# Linear rate–affinity law and the exchange rate

A surface reaction close to equilibrium runs at a net rate proportional to its affinity. The derivation below finds the proportionality constant, the equilibrium exchange rate, and the leading error of three linear formulas that agree at equilibrium and differ away from it.

## 1. Premises and conventions

The model system is the free surface of a memory-oxide film of nominal composition La$_{1-s}$Sr$_s$CoO$_3$ with $s=$ 0.4, annealed in oxygen at a fixed, uniform temperature $T$. Oxygen exchange is modelled as one reversible elementary step,

$$\mathrm{O_2(gas)} + \square + \square \rightleftharpoons \mathrm{O} + \mathrm{O},$$

where $\square$ is an empty and O a filled oxygen site of the surface layer. Filling a site adds a neutral oxygen atom to the film; any charge transfer takes place inside the film.

1. The gas is ideal, with oxygen partial pressure $p$ and standard pressure $p^\circ$. Its chemical potential is $\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}+RT\ln(p/p^\circ)$.
2. A fraction $v$ of the surface sites is empty, with $0<v<1$. Empty and filled sites mix ideally, and the standard Gibbs energy $\mu^\circ_b$ of adding one mole of oxygen atoms depends on $T$ alone.
3. The step obeys mass action, with rate coefficients $k_+$ and $k_-$ that depend on $T$ alone:

$$r_+=k_+\frac{p}{p^\circ}v^2,\qquad r_-=k_-(1-v)^2 .$$

4. At equilibrium the forward and backward rates are equal (detailed balance).

Rates count moles of reaction events per area and time. The net rate $r=r_+-r_-$ is therefore the uptake of O$_2$ molecules, and oxygen atoms enter the film at the rate $2r$.

## 2. The affinity

The affinity $A$ is the decrease of Gibbs energy per mole of reaction as written. It requires the chemical potential $\mu_b$ of an added oxygen atom.

Let $\theta=1-v$ be the filled fraction. Per mole of sites, the Gibbs energy, apart from a constant, is

$$g=\theta\mu^\circ_b+RT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].$$

Since the number of sites is fixed, adding atoms changes $\theta$ alone, and

$$\mu_b=\frac{dg}{d\theta}=\mu^\circ_b+RT\ln\frac{1-v}{v}.$$

One reaction event removes one O$_2$ molecule from the gas and adds two atoms to the film, so $A=\mu_{\mathrm{O_2}}-2\mu_b$. Define the equilibrium constant by $RT\ln K=\mu^\circ_{\mathrm{O_2}}-2\mu^\circ_b$, and the reduced affinity by $x=A/RT$. Then

$$x=\ln K+\ln\frac{p}{p^\circ}-2\ln\frac{1-v}{v},
\qquad
e^x=K\,\frac{p}{p^\circ}\,\frac{v^2}{(1-v)^2}.$$

Positive $x$ drives oxygen into the film.

## 3. From affinity to net rate

The mass-action rates have the ratio

$$\frac{r_+}{r_-}=\frac{k_+}{k_-}\,\frac{p}{p^\circ}\,\frac{v^2}{(1-v)^2}.$$

At equilibrium $x=0$ and, by detailed balance, $r_+=r_-$. Comparing the last two equations in that state gives $k_+/k_-=K$. Both sides of this equality depend on $T$ alone, so it also holds away from equilibrium at the same temperature. Hence

$$\frac{r_+}{r_-}=e^x .$$

Eliminating $r_-$ gives the first form of the net rate:

$$r=r_+\left(1-e^{-x}\right).$$

For a symmetric form, introduce the geometric mean $r_m=\sqrt{r_+r_-}$. The ratio above gives $r_+=r_me^{x/2}$ and $r_-=r_me^{-x/2}$. Subtracting,

$$r=2r_m\sinh\frac{x}{2}.$$

Both forms follow from the premises without an assumption that $x$ is small.

## 4. Errors of two linear forms

Define the relative error of an estimate as (estimate $-\,r$)$/r$.

**Forward rate times $x$.** The exponential series gives

$$1-e^{-x}=x\left(1-\frac{x}{2}+\frac{x^2}{6}-\cdots\right).$$

Taking the reciprocal of the bracket through second order,

$$\frac{r_+x}{r}=\frac{x}{1-e^{-x}}
=1+\frac{x}{2}+\left(\frac14-\frac16\right)x^2+\cdots
=1+\frac{x}{2}+\frac{x^2}{12}+\cdots .$$

For small positive $x$, the estimate $r_+x$ is too large by the relative amount $x/2$ at leading order.

**Geometric mean times $x$.** From $\sinh(x/2)=x/2+x^3/48+\cdots$,

$$r=r_mx\left(1+\frac{x^2}{24}+\cdots\right),
\qquad
\frac{r_mx}{r}=1-\frac{x^2}{24}+\cdots .$$

The first-order error has cancelled because $\sinh$ is odd. The estimate $r_mx$ is too small by $x^2/24$ at leading order.

In both estimates the prefactor is evaluated in the actual, displaced state. The next step replaces it by a constant belonging to equilibrium.

## 5. The exchange rate and the linear law

Choose an equilibrium state with pressure $p_0$ and vacancy fraction $v_0$. Its exchange rate is the common value of the two opposing rates:

$$r_0=k_+\frac{p_0}{p^\circ}v_0^2=k_-(1-v_0)^2 .$$

Now leave this state along a smooth path on which $x$ serves as the coordinate. Let $\beta$ be the value of $d\ln r_+/dx$ at equilibrium. Then

$$\ln r_+=\ln r_0+\beta x+O(x^2).$$

Because $\ln r_-=\ln r_+-x$,

$$\ln r_-=\ln r_0+(\beta-1)x+O(x^2).$$

The average of these two logarithms is $\ln r_m$, so

$$r_m=r_0\left[1+\left(\beta-\tfrac12\right)x+O(x^2)\right].$$

Inserting this in $r=r_mx[1+O(x^2)]$ yields

$$r=r_0x\left[1+\left(\beta-\tfrac12\right)x+O(x^2)\right].$$

To first order in $x$ the path parameter drops out:

$$\boxed{\,r= r_0x=\frac{r_0}{RT}\,A\qquad\text{(first order in }x)\,}$$

The slope of net rate against affinity at equilibrium is thus $r_0/RT$. The first correction to the constant-prefactor law does depend on the path, and two paths show how.

**Change of gas pressure at fixed $v=v_0$.** Here $r_-$ stays at $r_0$, so $r_+=r_0e^x$ and $\beta=1$. The net rate is

$$r=r_0\left(e^x-1\right),\qquad
\frac{r_0x}{r}=\frac{x}{e^x-1}=1-\frac{x}{2}+\frac{x^2}{12}-\cdots .$$

For small positive $x$, $r_0x$ is too small by $x/2$ at leading order.

For this change of gas pressure at fixed $T$ and $v=v_0$, the net rate and the three linear estimates are plotted against $x$, all divided by $r_0$. The four curves share one tangent at equilibrium. Away from it, $r_0x$ runs below the net rate and $r_+x$ above it on both sides, while $r_mx$ stays closest.

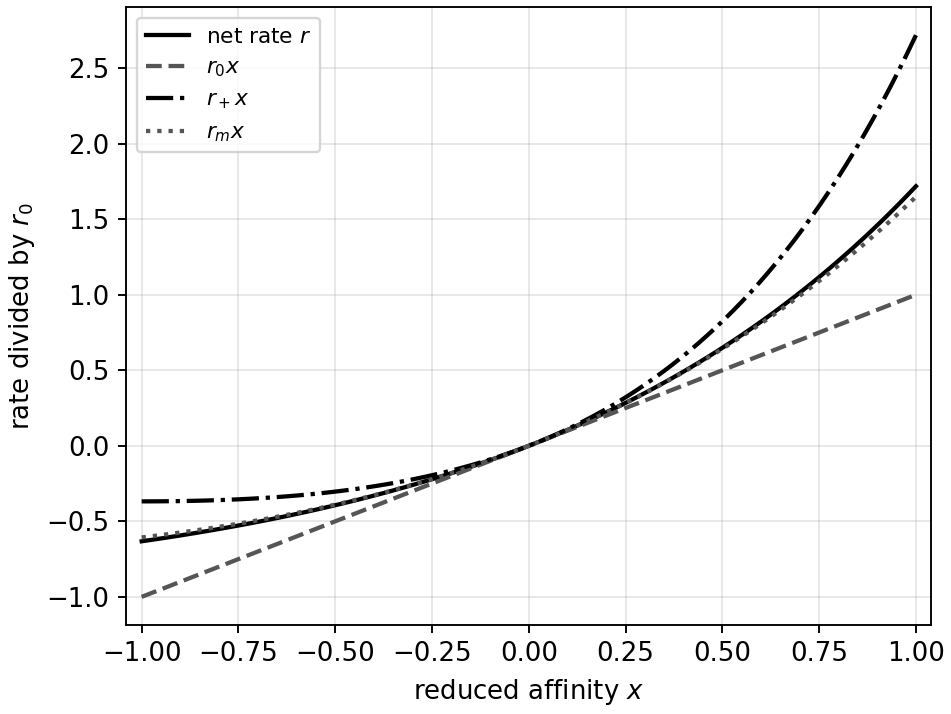

**Change of film composition at fixed $p=p_0$.** Differentiating the logarithms gives

$$\frac{d\ln r_+}{dv}=\frac{2}{v},\qquad
\frac{dx}{dv}=\frac{2}{v}+\frac{2}{1-v}=\frac{2}{v(1-v)} .$$

Their ratio at equilibrium is $\beta=1-v_0$. The first-order correction is then $(\tfrac12-v_0)x$, which vanishes for a half-filled layer.

The small error $x^2/24$ therefore belongs to $r_mx$ with the current geometric mean. It carries over to $r_0x$ at leading order if $r_m$ equals $r_0$ through second order in $x$.

## 6. Numerical illustration

The film is in equilibrium with oxygen at 900 K and $p_0=$ 10000 Pa. The pressure is then raised to $p_1=$ 12000 Pa, and the rate is evaluated before $v$ has changed. The standard pressure is 100000 Pa. Two parameters of the model are assumed: a vacancy fraction $v_0=$ 0.05 and a forward rate coefficient $k_+=$ 2 mol m$^{-2}$ s$^{-1}$.

**Affinity.** With $v$ fixed and $x=0$ before the step, $x=\ln(p_1/p_0)=$ 0.182. This corresponds to $A=RTx=$ 1360 J/mol.

**Rates.** The exchange rate before the step is $r_0=$ 5.00 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$. Immediately after the step, $r_-$ still has this value, while $r_+=$ 6.00 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$. Their difference is the net rate $r=$ 1.00 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$.

The three linear estimates compare with this difference as follows.

| Estimate | Value (mol m$^{-2}$ s$^{-1}$) | Relative error (%) | Leading term | Leading term (%) |
|---|---|---|---|---|
| $r_0x$ | 9.12 × 10⁻⁵ | −8.84 | $-x/2$ | −9.12 |
| $r_+x$ | 1.09 × 10⁻⁴ | 9.39 | $+x/2$ | 9.12 |
| $r_mx$ | 9.99 × 10⁻⁵ | −0.138 | $-x^2/24$ | −0.139 |

For this pressure step the errors of $r_0x$ and $r_+x$ have opposite signs, and $r_mx$ has the smallest error of the three. The model film takes up oxygen atoms at the initial rate $2r=$ 2.00 × 10⁻⁴ mol m$^{-2}$ s$^{-1}$.